# Apparent reaction orders at the mixed potential

An electroless bath plates at open circuit: oxidation of the reductant supplies the electrons that metal reduction consumes on the same surface. Changing one concentration therefore also changes the potential at which both reactions run. The problems below turn orders defined at fixed potential into orders of the plating rate, and then apply them to cobalt-phosphorus.

**Conventions and premises**

- $E$ is the electrode potential against a fixed reference electrode. Current densities are positive magnitudes: $i_a$ for reductant oxidation, $i_c$ for metal reduction.
- $x$ and $y$ are the concentrations of reductant and metal ion, each divided by a fixed reference concentration.
- $b_a$ and $b_c$ are positive Tafel slopes, in volts per decade of current.
- Both reactions follow Tafel laws, with reverse reactions and transport limits left out:

$$i_a = A\,x^{n_R}\,10^{E/b_a},\qquad i_c = B\,y^{n_M}\,10^{-E/b_c}.$$

- $A$, $B$, the orders and the slopes do not depend on $x$, $y$ or $E$. Thus $n_R$ and $n_M$ are the orders at fixed potential, and neither reactant enters the other's partial current.

## Problem 1: Where does the potential settle?

No external current flows, and the two reactions above are the only ones. Find the mixed potential $E_m$ and its shift when each concentration rises tenfold.

**Solution.** Zero net current requires $i_a=i_c$. Taking decimal logarithms gives

$$\log_{10}(A x^{n_R})+\frac{E_m}{b_a}=\log_{10}(B y^{n_M})-\frac{E_m}{b_c}.$$

Collecting the terms in $E_m$,

$$E_m=\frac{b_a b_c}{b_a+b_c}\,\log_{10}\frac{B\,y^{n_M}}{A\,x^{n_R}}.$$

A tenfold rise in metal ion shifts $E_m$ by $+n_M b_a b_c/(b_a+b_c)$. A tenfold rise in reductant shifts it by $-n_R b_a b_c/(b_a+b_c)$. For positive orders, more metal ion makes the surface more positive, and more reductant makes it more negative.

## Problem 2: What orders does the plating rate show?

Find the plating current density $i=i_a=i_c$ at $E_m$, and its apparent orders

$$p_R=\frac{\partial \log_{10} i}{\partial \log_{10} x},\qquad p_M=\frac{\partial \log_{10} i}{\partial \log_{10} y}.$$

**Solution.** Write the two Tafel laws at $E_m$ as

$$b_a\log_{10} i=b_a\log_{10}(A x^{n_R})+E_m,$$
$$b_c\log_{10} i=b_c\log_{10}(B y^{n_M})-E_m.$$

Adding them removes the potential. Division by $b_a+b_c$ then gives

$$i=(A x^{n_R})^{b_a/(b_a+b_c)}\,(B y^{n_M})^{b_c/(b_a+b_c)}.$$

The exponents of $x$ and $y$ are the apparent orders:

$$\boxed{p_R=n_R\frac{b_a}{b_a+b_c},\qquad p_M=n_M\frac{b_c}{b_a+b_c}}$$

The metal order shows the mechanism. Added metal ion raises $i_c$ at fixed potential by the order $n_M$. The positive shift of $E_m$ then lowers $\log_{10} i_c$ by $n_M b_a/(b_a+b_c)$ per decade of concentration. The difference is $p_M$.

## Problem 3: What do the orders add up to, and how can the slopes be read?

Take both half reactions as first order at fixed potential. Find the sum of the apparent orders. Then find the slope of $\log_{10}i$ against $E_m$ when one concentration is varied.

**Solution.** With $n_R=n_M=1$,

$$p_R+p_M=\frac{b_a+b_c}{b_a+b_c}=1.$$

Both slopes are positive, so each order lies between 0 and 1. Multiplying both concentrations by the same factor multiplies the plating rate by that factor, while $E_m$ stays put because $y/x$ is unchanged.

The orders also give the ratio of the slopes: $p_M/p_R=b_c/b_a$. The reaction with the larger Tafel slope, whose current responds less to potential, has its reactant's order closer to one.

When metal ion alone is varied, the anodic law keeps its prefactor. The points $(E_m,\log_{10}i)$ therefore lie on the anodic Tafel line, with slope $+1/b_a$. When reductant alone is varied, they lie on the cathodic line, with slope $-1/b_c$.

## Problem 4: What does a second cathodic reaction change?

Let a side reaction consume electrons with current density $i_s=S\,10^{-E/b_s}$, where $S$ and $b_s>0$ do not depend on the metal-ion concentration. Let $\theta=i_c/(i_c+i_s)$ be the metal's share of the cathodic current. Find the order $p_M$ of the metal current $i_c$ at fixed reductant concentration.

**Solution.** The balance is now $i_a=i_c+i_s$. For a small change in $y$, the relative change of the cathodic sum is the share-weighted mean of the changes of its parts:

$$\frac{dE_m}{b_a}=\theta\left(n_M\,d\log_{10}y-\frac{dE_m}{b_c}\right)-(1-\theta)\frac{dE_m}{b_s}.$$

Solving for the potential shift,

$$\frac{dE_m}{d\log_{10}y}=\frac{\theta\,n_M}{1/b_a+\theta/b_c+(1-\theta)/b_s}.$$

Since $d\log_{10}i_c=n_M\,d\log_{10}y-dE_m/b_c$, the order is

$$p_M=n_M\,\frac{1/b_a+(1-\theta)/b_s}{1/b_a+\theta/b_c+(1-\theta)/b_s}.$$

At $\theta=1$ this returns the result of Problem 2. As $\theta$ falls, the numerator grows and the remaining term $\theta/b_c$ shrinks, so $p_M/n_M$ rises. It tends to 1 as $\theta\to0$: the side reaction then sets the potential, and the metal current shows its fixed-potential order.

Dividing the order by the potential shift gives the slope of the metal current against potential:

$$\frac{d\log_{10}i_c}{dE_m}=\frac{1}{\theta}\left(\frac1{b_a}+\frac{1-\theta}{b_s}\right).$$

For $\theta<1$ this exceeds $1/b_a$. The total cathodic current still follows the anodic line, because it equals $i_a$.

## Problem 5: Cobalt-phosphorus with varied cobalt citrate

A model cobalt-phosphorus bath uses hypophosphite as reductant. Cobalt citrate is set to 20, 40 and 80 mol/m³, while hypophosphite, free citrate, pH and temperature are held fixed. The discharging cobalt species is taken as proportional to the cobalt citrate concentration, and the rate constants as independent of deposit composition.

The model assumes first-order half reactions and Tafel slopes $b_a=$ 120 mV and $b_c=$ 180 mV per decade. It also assumes a cobalt partial current density of 2 mA/cm² at the lowest concentration. Each cobalt(II) ion takes two electrons, and the atomic mass is $m_{\mathrm{Co}}=$ 58.93 amu.

1. Find the apparent orders and the cobalt deposition rates without side reactions.
2. Repeat the cobalt series with hydrogen evolution and phosphorus deposition lumped into one side current. Assume $b_s=$ 150 mV per decade and a cobalt share $\theta=$ 0.6 at the lowest concentration, with the same cobalt current there.

**Solution, part 1.** The order in cobalt citrate is $b_c/(b_a+b_c)=$ 0.600, and the order in hypophosphite is $b_a/(b_a+b_c)=$ 0.400. Their sum is one.

With $r$ the cobalt citrate concentration divided by its lowest value, the cobalt current density is multiplied by $r^{p_M}$. The cobalt mass gained per area and time is $m_{\mathrm{Co}}\,i_c/(2e)$, where $e$ is the elementary charge. Over the whole series the mixed potential rises by 43.3 mV.

**Solution, part 2.** Let $\Delta E$ be the potential shift from the lowest concentration. Dividing the current balance by its value there gives

$$10^{\Delta E/b_a}=\theta\,r\,10^{-\Delta E/b_c}+(1-\theta)\,10^{-\Delta E/b_s},$$

with $\theta$ the share at the lowest concentration. The root $\Delta E$ multiplies the cobalt current density by $r\,10^{-\Delta E/b_c}$.

| Cobalt citrate (mol/m³) | $i_c$, no side current (mA/cm²) | Co mass gain (mg m⁻² s⁻¹) | $i_c$, with side current (mA/cm²) | Co mass gain (mg m⁻² s⁻¹) |
|---|---|---|---|---|
| 20 | 2.00 | 6.11 | 2.00 | 6.11 |
| 40 | 3.03 | 9.26 | 3.33 | 10.2 |
| 80 | 4.59 | 14.0 | 5.32 | 16.3 |

With the side current, the cobalt share rises from 0.6 to 0.867 across the series. The formula of Problem 4 then gives a local order that falls from 0.767 to 0.657. The order between the two end points, $\log_{10}(i_c\text{ ratio})/\log_{10}(r)$, is 0.706.

How strongly does the order in cobalt citrate depend on the cobalt share of the cathodic current? The plot shows the local order from the formula of Problem 4 for $n_M=1$, with the Tafel slopes held at $b_a=$ 120 mV, $b_c=$ 180 mV and $b_s=$ 150 mV per decade. It falls from 1 at vanishing share to 0.600 without a side current, and the vertical lines mark the shares at the two ends of the cobalt series.

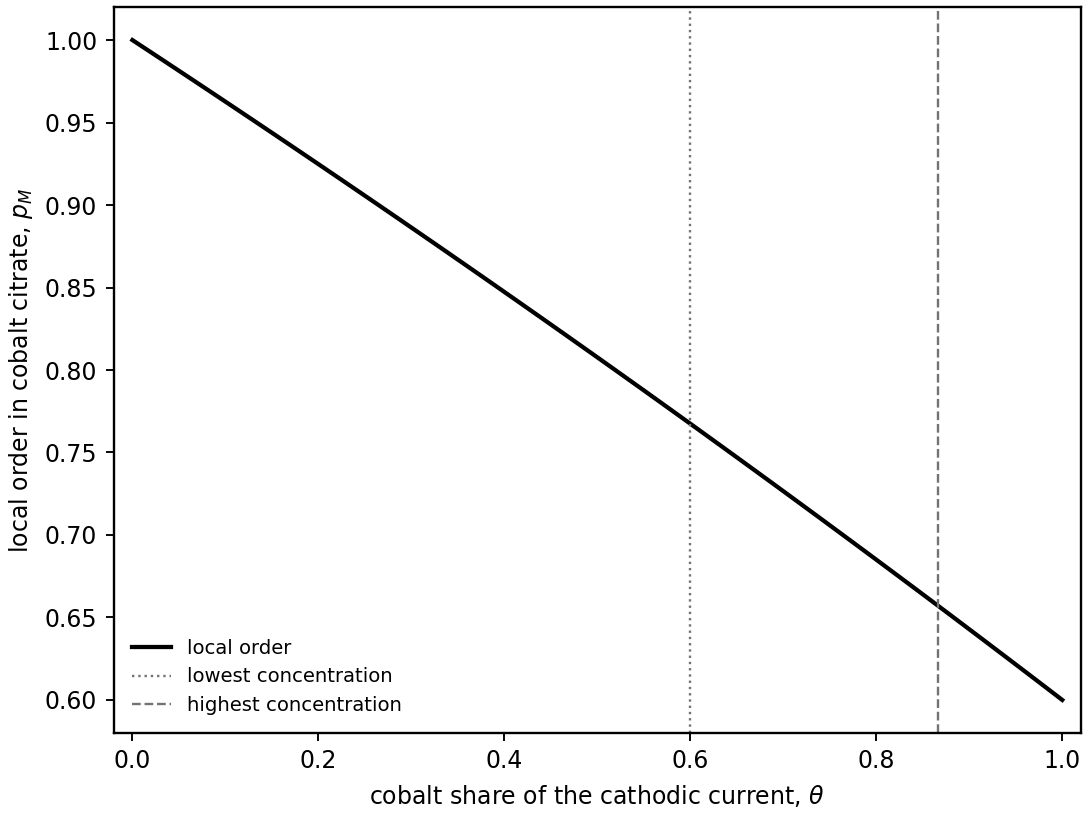

This matters when slopes are inferred from plating rates. The two-reaction law with first-order half reactions gives $b_c/b_a=p_M/(1-p_M)$. Inserting the end-point order yields 2.40, whereas the model's slope ratio is 1.50.